Telecentricity slope of a two-beam EUV image from two focal planes

Problem

Lines of pitch p = 24 nm are imaged in vacuum at λ = 13.5 nm and NA = 0.55 with two mutually incoherent point poles. Waves are scalar, exp[ik(x sinθ + z cosθ)] with k = 2π/λ; x runs across the lines and z along the axis, downstream from nominal focus. Pole 1 sends its zeroth order to the wafer at sinθ₀ = −0.2; pole 2 has mirrored angles. The thick mask may give the poles different order amplitudes and phases.

The image, normalised to unit mean, is 1 + V cos K(x − X) with K = 2π/p. These rounded data, for h = 30 nm, were made for the exercise:

z = −h: V₋ = 0.569, X₋ = −0.57 nm
z = +h: V₊ = 0.769, X₊ = 0.47 nm

The standard errors are independent: σ = 0.005 for each V and σ/(KV) for each X. Treat everything else as error-free. Find each pole's fringe modulation and position, the best focus, and the slope dX/dz there, with errors.

Solution

1. One pole. The pupil passes the zeroth order and the order at sinθ₁ = sinθ₀ + λ/p = 0.3625; their neighbours, at sines −0.7625 and 0.925, miss it. The fringe phase is Kx + k(cosθ₁ − cosθ₀)z plus a constant, so the fringes move at

dx/dz = (cosθ₀ − cosθ₁)/(sinθ₁ − sinθ₀) = tan[(θ₀ + θ₁)/2] ≡ t = 0.0850.

The mirrored pole gives −t.

2. Both poles. Let pole j contribute modulation Bⱼ, with a maximum at xⱼ when z = 0. Intensities add, so with cⱼ = Bⱼ exp(iKxⱼ),

C ≡ V exp(iKX) = c₁ exp(iKtz) + c₂ exp(−iKtz). (1)

Define x₀ = (x₁ + x₂)/2, z₀ = (x₂ − x₁)/(2t), ψ = Kt(z − z₀) and m = (B₁ − B₂)/(B₁ + B₂). Then

C = (B₁ + B₂) exp(iKx₀)(cosψ + im sinψ).

The contrast V peaks at z₀, the best focus, where the two fringes coincide. For |ψ| < π/2, X = x₀ + arctan(m tanψ)/K, and

dX/dz = tm/(cos²ψ + m² sin²ψ). (2)

The telecentricity slope at best focus is therefore S = t(B₁ − B₂)/(B₁ + B₂).

3. Inversion. With β = Kth = 0.668 rad, equation (1) at z = ±h gives two linear equations. For sin2β ≠ 0,

c₁ = [C₊ exp(iβ) − C₋ exp(−iβ)]/(2i sin2β),
c₂ = [C₋ exp(iβ) − C₊ exp(−iβ)]/(2i sin2β). (3)

Positions are defined modulo p; we take |xⱼ| < p/2.

4. Errors, to first order. Since δC = exp(iKX)(δV + iKVδX), each plane has ⟨|δC|²⟩ = 2σ² and ⟨δC²⟩ = 0. Equation (3) then gives

⟨|δcⱼ|²⟩ = 2s², ⟨δc₁δc₂*⟩ = −2s² cos2β, s = σ/(√2 |sin2β|),

while products without a conjugate average to zero. Because δcⱼ = exp(iKxⱼ)(δBⱼ + iKBⱼδxⱼ), Bⱼ has standard error s and xⱼ has s/(KBⱼ). The pairs (B₁, B₂) and (x₁, x₂) both have the correlation coefficient

ρ = −cos2β cos K(x₂ − x₁) = −0.22.

Now δm = 2(B₂δB₁ − B₁δB₂)/(B₁ + B₂)² and δz₀ = (δx₂ − δx₁)/(2t). With Q² = B₁² + B₂² − 2ρB₁B₂,

σ(m) = 2sQ/(B₁ + B₂)², σ(S) = tσ(m), σ(z₀) = sQ/(2KtB₁B₂).

5. Results.

B₁ = 0.500 ± 0.004
B₂ = 0.360 ± 0.004
x₁ = (-0.60 ± 0.03) nm
x₂ = (0.90 ± 0.04) nm
z₀ = (8.8 ± 0.3) nm
m = 0.164 ± 0.007
S = 0.0139 ± 0.0006

The chord (X₊ − X₋)/(2h) = 0.0173 overestimates S: it averages (2) over the interval, and for 0 < m < 1 that slope is smallest at z₀.

How far does the fringe position depart from a straight line between the two planes? The plot shows X = x₀ + arctan(m tanψ)/K against z for m = 0.164 and z₀ = 8.8 nm, with its tangent at best focus and the chord through the two data points. The curve follows the tangent near z₀ and steepens on both sides, most visibly towards z = −h, the plane farther from best focus, so the chord is steeper than the tangent by a factor of 1.2.

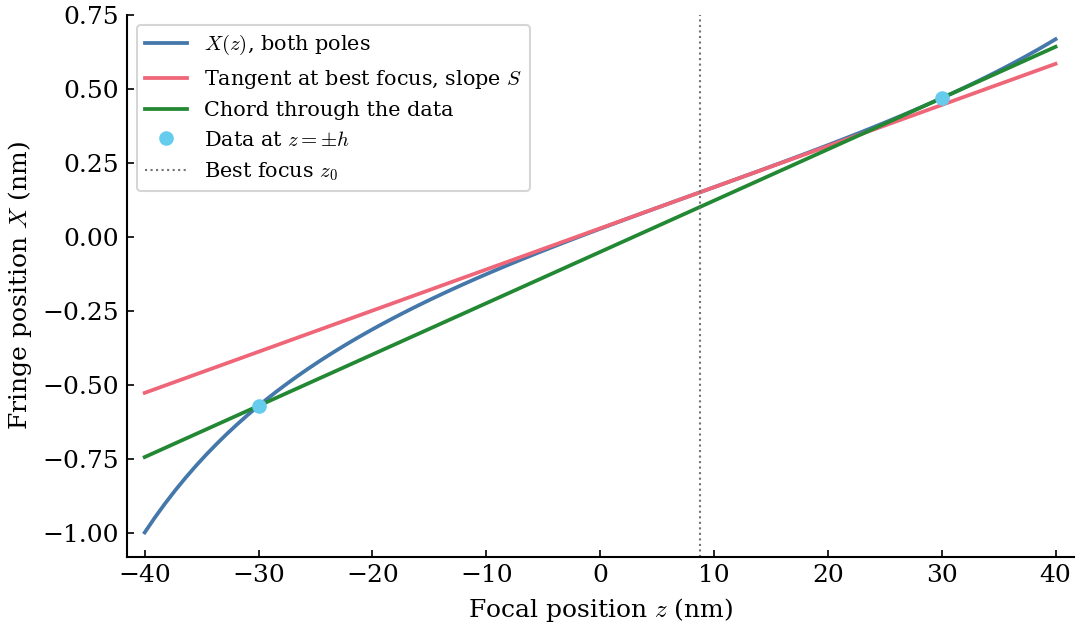

